Minimum nitrogen demand of silica carbonitridation

Carbonitridation converts silica, carbon and nitrogen into silicon nitride and carbon monoxide:

3 SiO₂(s) + 6 C(s) + 2 N₂(g) = Si₃N₄(s) + 6 CO(g).   (1)

The reaction consumes 2 moles of N₂ per mole of nitride. A furnace fed with nitrogen needs more than this, because the CO must be diluted below a limiting fraction for the reaction to advance. The derivation finds that fraction, proves that the outlet gas cannot exceed it, and turns it into a lower bound on the nitrogen feed by a mole balance.

1. Premises and notation

Premise 1. The solids are SiO₂, C and Si₃N₄. Each is a pure, separate phase of unit activity, with a chemical potential that depends on temperature and is taken as independent of pressure. Reaction (1) is the single reaction of the model, so no carbide, oxynitride or free silicon forms.

Premise 2. The gas is an ideal mixture of N₂ and CO. The model contains no SiO, CO₂ or carrier gas.

Premise 3. The reaction zone has a uniform, constant temperature T and total pressure P. Gas that has left the zone reacts no further.

Premise 4. The feed is pure N₂. The furnace starts filled with N₂, and this filling counts as feed. Gas that remains in the furnace at the end of the run counts as outlet gas.

Premise 5. The gas is described as a collection of parcels, each of uniform composition. Transport, including back-mixing, consists of dividing parcels without change of composition and of merging them. Nothing removes CO selectively.

Premise 6. In each parcel that touches the solids, the reaction obeys the second law at fixed T and P: it cannot run in the direction that raises the Gibbs energy. No rate law is assumed.

The standard state of each gas is the pure ideal gas at the pressure p₀ = 100 kPa, and R is the molar gas constant. Reaction quantities such as ΔG refer to reaction (1) as written, that is, to one mole of Si₃N₄. The extent of reaction ξ is the amount of Si₃N₄ formed. The amount of N₂ fed during the run is N, and for a run with ξ > 0 the specific feed is

n = N/ξ,

in moles of N₂ per mole of Si₃N₄. The CO mole fraction of a parcel is y. The outlet fraction ȳ is the CO mole fraction of all the outlet gas of the run, collected and mixed.

2. The driving force of the reaction

By premise 2 the partial pressures in a parcel are

p(CO) = yP,   p(N₂) = (1 − y)P,

and the chemical potentials of the two gases are

μ(CO) = μ°(CO) + RT ln(yP/p₀),
μ(N₂) = μ°(N₂) + RT ln[(1 − y)P/p₀].   (2)

By premise 1 each solid has its standard chemical potential μ°. An advance dξ of the reaction changes the Gibbs energy by ΔG dξ, where ΔG is the sum of the chemical potentials weighted with the coefficients of reaction (1), products counted positive:

ΔG = μ(Si₃N₄) + 6μ(CO) − 3μ(SiO₂) − 6μ(C) − 2μ(N₂).

Insert equation (2) and collect the five standard terms into ΔG°, a function of temperature alone:

ΔG = ΔG° + 6RT ln(yP/p₀) − 2RT ln[(1 − y)P/p₀].

The two logarithms combine into the logarithm of the reaction quotient

Q(y) = (yP/p₀)⁶/[(1 − y)P/p₀]² = y⁶(P/p₀)⁴/(1 − y)².   (3)

The fourth power of the pressure is the net gain of gas in the reaction: 6 moles are released and 2 are taken up. With the equilibrium constant defined by

K = exp(−ΔG°/RT),   (4)

the driving force takes the form

ΔG = RT ln[Q(y)/K].   (5)

Premise 6 requires ΔG dξ ≤ 0. A parcel with Q < K can therefore form nitride, a parcel with Q > K cannot, and a parcel with Q = K is in equilibrium with the three solids.

3. The limiting CO fraction

Call the equilibrium CO fraction yₑ. Setting Q = K in equation (3) gives

yₑ⁶(P/p₀)⁴/(1 − yₑ)² = K.   (6)

This equation has one root between 0 and 1. To see this, differentiate the logarithm of Q at fixed pressure:

d ln Q/dy = 6/y + 2/(1 − y) = (6 − 4y)/[y(1 − y)].

The derivative is positive for 0 < y < 1. Furthermore, Q tends to zero as y → 0 and grows without bound as y → 1. It thus passes through every positive value once, including K. By equation (5),

ΔG < 0 for y < yₑ,   ΔG > 0 for y > yₑ.   (7)

A positive ΔG° consequently does not forbid the reaction. It makes K smaller than 1, but a range of CO fractions with a negative ΔG still exists.

To solve equation (6), divide by (P/p₀)⁴ and take the positive square root. Temperature and pressure then enter through one dimensionless number κ:

yₑ³/(1 − yₑ) = κ,   κ = √K (p₀/P)².   (8)

This is the cubic yₑ³ + κyₑ = κ. Substitute yₑ = 2√(κ/3) sinh θ and use the identity sinh 3θ = 4 sinh³θ + 3 sinh θ. The left side becomes

yₑ³ + κyₑ = 2(κ/3)^(3/2) (4 sinh³θ + 3 sinh θ) = 2(κ/3)^(3/2) sinh 3θ.

Equating this to κ gives sinh 3θ = (3/2)√(3/κ), and hence

yₑ = 2√(κ/3) sinh{(1/3) arsinh[(3/2)√(3/κ)]},   (9)

where arsinh is the inverse hyperbolic sine.

4. The outlet gas cannot exceed the limit

Statement (7) concerns a single parcel, whereas the outlet gas is a mixture of parcels with different histories. To connect the two, consider a parcel with a moles of CO and b moles of N₂, so that y = a/(a + b), and define its CO excess

w = (1 − yₑ)a − yₑb = (a + b)(y − yₑ).   (10)

The second form shows that w has the sign of y − yₑ. The first form shows that w is linear in the amounts, with coefficients that are the same throughout the reaction zone by premise 3. A parcel of feed has a = 0 and therefore w < 0. Three things can happen to a parcel afterwards.

Division. The parts keep the composition of the parent, so each part keeps the sign of w.

Merging. The amounts a and b add, so the values of w add. Parcels with w ≤ 0 merge into a parcel with w ≤ 0.

Reaction. An advance dξ gives da = 6 dξ and db = −2 dξ, so that

dw = [6(1 − yₑ) + 2yₑ] dξ = (6 − 4yₑ) dξ.

The factor 6 − 4yₑ is positive, so w rises when nitride forms and falls when it is consumed. Since w changes continuously during reaction, it could reach a positive value only by rising while already above zero. But w > 0 means y > yₑ, where statement (7) and premise 6 require dξ ≤ 0 and thus dw ≤ 0. Reaction cannot carry w above zero.

None of the three steps produces a positive w from parcels with w ≤ 0. Every outlet parcel has w ≤ 0, and so has their sum. Therefore

ȳ ≤ yₑ,   or equivalently   ȳ⁶(P/p₀)⁴/(1 − ȳ)² ≤ K.   (11)

A sum of terms that are zero or negative vanishes when each term vanishes, and in no other case. The equality in (11) thus holds when all the outlet gas has reached equilibrium with the three solids. Any portion that leaves with y < yₑ, for example by passing around the charge, makes the inequality strict. The argument used neither the shape of the furnace nor the speed of the reaction, and it allows the outlet composition to vary during the run.

5. The mole balance and the minimum feed

A run that forms ξ moles of nitride consumes 2ξ moles of N₂ and releases 6ξ moles of CO. With the counting of premise 4, the outlet gas contains

N₂: N − 2ξ = (n − 2)ξ,
CO: 6ξ,
total: N + 4ξ = (n + 4)ξ.

The outlet fraction follows by division:

ȳ = 6/(n + 4),   1 − ȳ = (n − 2)/(n + 4).   (12)

Solving for the specific feed gives

n = 6/ȳ − 4 = 2 + 6(1 − ȳ)/ȳ.   (13)

Equation (13) is a balance and holds whether or not equilibrium is reached. Its right side decreases as ȳ increases, so the largest permitted outlet fraction gives the smallest feed. Combining it with inequality (11) yields the result:

n ≥ nₘᵢₙ = 2 + 6(1 − yₑ)/yₑ,   (14)

with yₑ the root of equation (6). Under premises 1 to 6, at least nₘᵢₙ moles of N₂ must be fed per mole of Si₃N₄, and this amount suffices when all the outlet gas leaves at equilibrium.

The first term of equation (14) is the nitrogen bound in the product. The second is the nitrogen that dilutes the CO: each of the 6 moles of CO must be accompanied by at least (1 − yₑ)/yₑ moles of unreacted N₂. Since yₑ < 1, the second term is positive at every finite κ.

The nitrogen utilisation η, defined as the share of the feed that ends in the solid, is 2/n. It obeys

η ≤ 2/nₘᵢₙ = yₑ/(3 − 2yₑ).   (15)

Read the other way, result (14) limits the yield of a given feed: N moles of N₂ form at most N/nₘᵢₙ moles of nitride, however long the contact time.

6. Dependence on pressure and temperature

The CO fraction can be eliminated. At the minimum feed, equation (12) gives yₑ = 6/(nₘᵢₙ + 4) and 1 − yₑ = (nₘᵢₙ − 2)/(nₘᵢₙ + 4). Inserting both into equation (8) gives

(nₘᵢₙ − 2)(nₘᵢₙ + 4)² = 6³/κ = 6³(P/p₀)²/√K.   (16)

The left side increases with nₘᵢₙ for nₘᵢₙ > 2. The demand therefore rises with pressure and falls as K rises. If the available specific feed is fixed at some n > 2, the condition n ≥ nₘᵢₙ becomes a ceiling on the furnace pressure:

P ≤ p₀ K^(1/4) (n + 4) √[(n − 2)/6³].   (17)

Equation (16) also gives the two limiting forms. As κ → ∞ its right side vanishes, so nₘᵢₙ tends to 2 and the squared factor tends to 6². The surplus nₘᵢₙ − 2 then approaches 6/κ, which is proportional to P². As κ → 0 the demand grows without bound and the ratio of the left side to nₘᵢₙ³ tends to 1. The demand is then asymptotic to 6/κ^(1/3), which is proportional to P^(2/3).

For the slope between these limits, take the logarithm of equation (16) and differentiate:

−d ln κ = [1/(nₘᵢₙ − 2) + 2/(nₘᵢₙ + 4)] dnₘᵢₙ = 3nₘᵢₙ dnₘᵢₙ/[(nₘᵢₙ − 2)(nₘᵢₙ + 4)].

With dnₘᵢₙ = nₘᵢₙ d ln nₘᵢₙ this reads

d ln nₘᵢₙ = −s d ln κ,   s = (nₘᵢₙ − 2)(nₘᵢₙ + 4)/(3nₘᵢₙ²).   (18)

The sensitivity s is positive. Completing the square in 1/nₘᵢₙ gives s = 3/8 − (8/3)(1/nₘᵢₙ − 1/8)², so s is at most 3/8.

From equations (4) and (8), ln κ = −ΔG°/(2RT) − 2 ln(P/p₀). The van 't Hoff equation, d ln K/dT = ΔH°/(RT²), supplies the temperature derivative, with ΔH° the standard reaction enthalpy. Equation (18) then gives three slopes:

∂ ln nₘᵢₙ/∂ ln P = 2s at fixed T,
∂ ln nₘᵢₙ/∂T = −sΔH°/(2RT²) at fixed P,
∂ ln nₘᵢₙ/∂ΔG° = s/(2RT) at fixed T and P.   (19)

The first shows that the local pressure exponent of the demand is at most 3/4. The second shows that heating lowers the demand when ΔH° is positive. The third converts a small change in the value adopted for ΔG° into the resulting relative change in the demand.

The pump must remove the outlet gas, which amounts to n + 4 moles per mole of nitride. At the minimum feed its volume per mole of nitride, measured at furnace conditions, is

V = (nₘᵢₙ + 4)RT/P.   (20)

Using the first slope in equation (19),

∂ ln V/∂ ln P = 2s nₘᵢₙ/(nₘᵢₙ + 4) − 1 = −(nₘᵢₙ + 4)/(3nₘᵢₙ).

This is negative. Lowering the pressure saves nitrogen but increases the volume of gas to be pumped.

7. The nitrogen potential at the limit

Since no parcel has y above yₑ, the nitrogen partial pressure in the reaction zone is nowhere lower than

pₑ = (1 − yₑ)P = P(nₘᵢₙ − 2)/(nₘᵢₙ + 4).   (21)

By equation (2), pₑ sets the lowest nitrogen potential that the product can meet. Premise 1 excludes silicon carbide by assumption. Whether the nitrogen potential by itself protects the nitride against conversion to carbide is decided by the reaction

Si₃N₄(s) + 3 C(s) = 3 SiC(s) + 2 N₂(g).   (22)

Let its standard Gibbs energy be ΔG′°, and take SiC as a pure solid. The steps of section 2 give ΔG′ = ΔG′° + 2RT ln[p(N₂)/p₀]. Reaction (22) has no forward driving force when ΔG′ ≥ 0, that is, when

p(N₂) ≥ p*,   p* = p₀ exp[−ΔG′°/(2RT)].   (23)

There are three cases. If p* ≤ pₑ, every parcel meets condition (23), and it adds nothing to the demand. If pₑ < p* < P, imposing the condition on every parcel restricts the CO fraction to y* = 1 − p*/P, which is below yₑ; equation (13) then raises the required feed to 6/y* − 4. If p* ≥ P, no gas that contains CO meets the condition at any feed, and the absence of carbide rests on premise 1 alone.

8. Numerical illustration

Take a reduced-pressure furnace at T = 1600 K and P = 10 kPa. For the model system, assume the round values ΔH° = 1250 kJ/mol for the standard enthalpy and ΔS° = 700 J/(mol K) for the standard entropy of reaction (1), both independent of temperature. The results below belong to this three-solid model with these assumed parameters.

The standard Gibbs energy is

ΔG° = ΔH° − TΔS° = 130 kJ/mol,

and equations (4), (8) and (9) give in turn

K = 5.70 × 10⁻⁵,   κ = 0.755,   yₑ = 0.645.

The outlet gas can thus carry at most 6.45 kPa of CO, and the nitrogen pressure is at least pₑ = 3.55 kPa. Equation (14) gives the minimum demand:

nₘᵢₙ = 2 + 3.30 = 5.30 moles of N₂ per mole of Si₃N₄.

More nitrogen is needed to dilute the CO than to build the nitride. By equation (15), at most 37.7 percent of the feed ends in the solid.

The minimum demand levels off at low pressure, where it approaches the 2 moles bound in the nitride. The curves show nₘᵢₙ from equation (14) against P at 1600 K and at 100 K above and below it, with the assumed ΔH° and ΔS° held fixed. At high pressure the dilution of CO dominates and the demand approaches 6/κ^(1/3), which is proportional to P^(2/3); heating moves this rise to higher pressures.

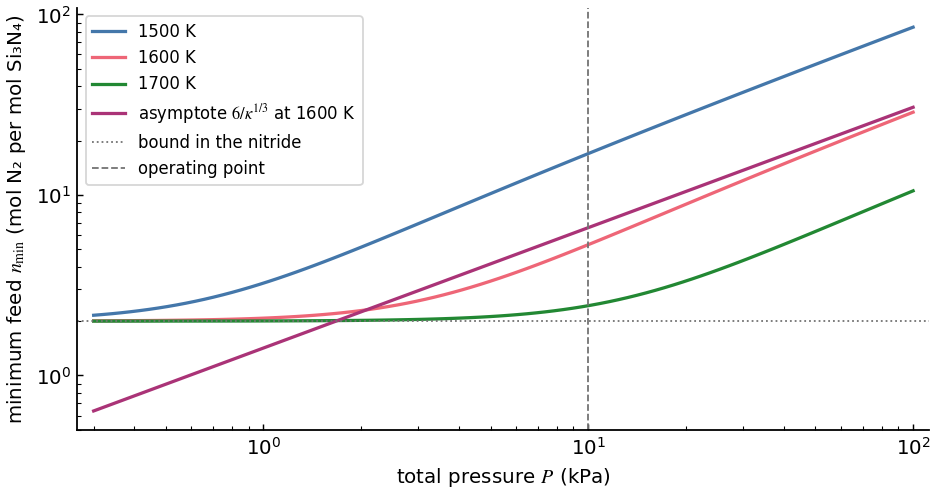

As a check on the direction of the bound, try a specific feed of n = 4, which is below the minimum. The balance (12) would require ȳ = 0.750. At that composition equation (5) gives ΔG = +21.4 kJ/mol, so the gas cannot reach it by forming nitride. Such a feed converts at most 75.4 percent of the charge for which it was intended. By inequality (17), full conversion with it requires a pressure of 6.69 kPa or less.

At the operating point the sensitivity is s = 0.364. By equation (19) the local pressure exponent is 0.728, the demand falls by 1.07 percent per kelvin of heating, and it rises by 1.37 percent per kJ/mol added to the assumed ΔG°. Equations (9), (14) and (20) show the trade between nitrogen and pumped volume at the same temperature, per mole of nitride:

P = 1 kPa:   yₑ = 0.987,   nₘᵢₙ = 2.08,   V = 80.8 m³/mol
P = 10 kPa:   yₑ = 0.645,   nₘᵢₙ = 5.30,   V = 12.4 m³/mol
P = 100 kPa:   yₑ = 0.183,   nₘᵢₙ = 28.7,   V = 4.35 m³/mol

At 10 kPa, condition (23) holds down to the nitrogen pressure pₑ if ΔG′° is at least 2RT ln(p₀/pₑ) = 88.8 kJ/mol. The model assigns no value to ΔG′°, so the figures here rest on the exclusion of carbide in premise 1 and do not establish that the nitride is the stable solid.

Finally, scale the result to a batch of 1 kg of Si₃N₄ at 1600 K and 10 kPa. With atomic masses of 28.085 amu for silicon and 14.007 amu for nitrogen, the molar mass is 140.3 g/mol and the batch is ξ = 7.13 mol. It binds 14.3 mol of N₂ and releases 42.8 mol of CO. The nitrogen feed must be at least nₘᵢₙξ = 37.8 mol, which as an ideal gas at the metering conditions of 273.15 K and 101.325 kPa is 0.848 m³.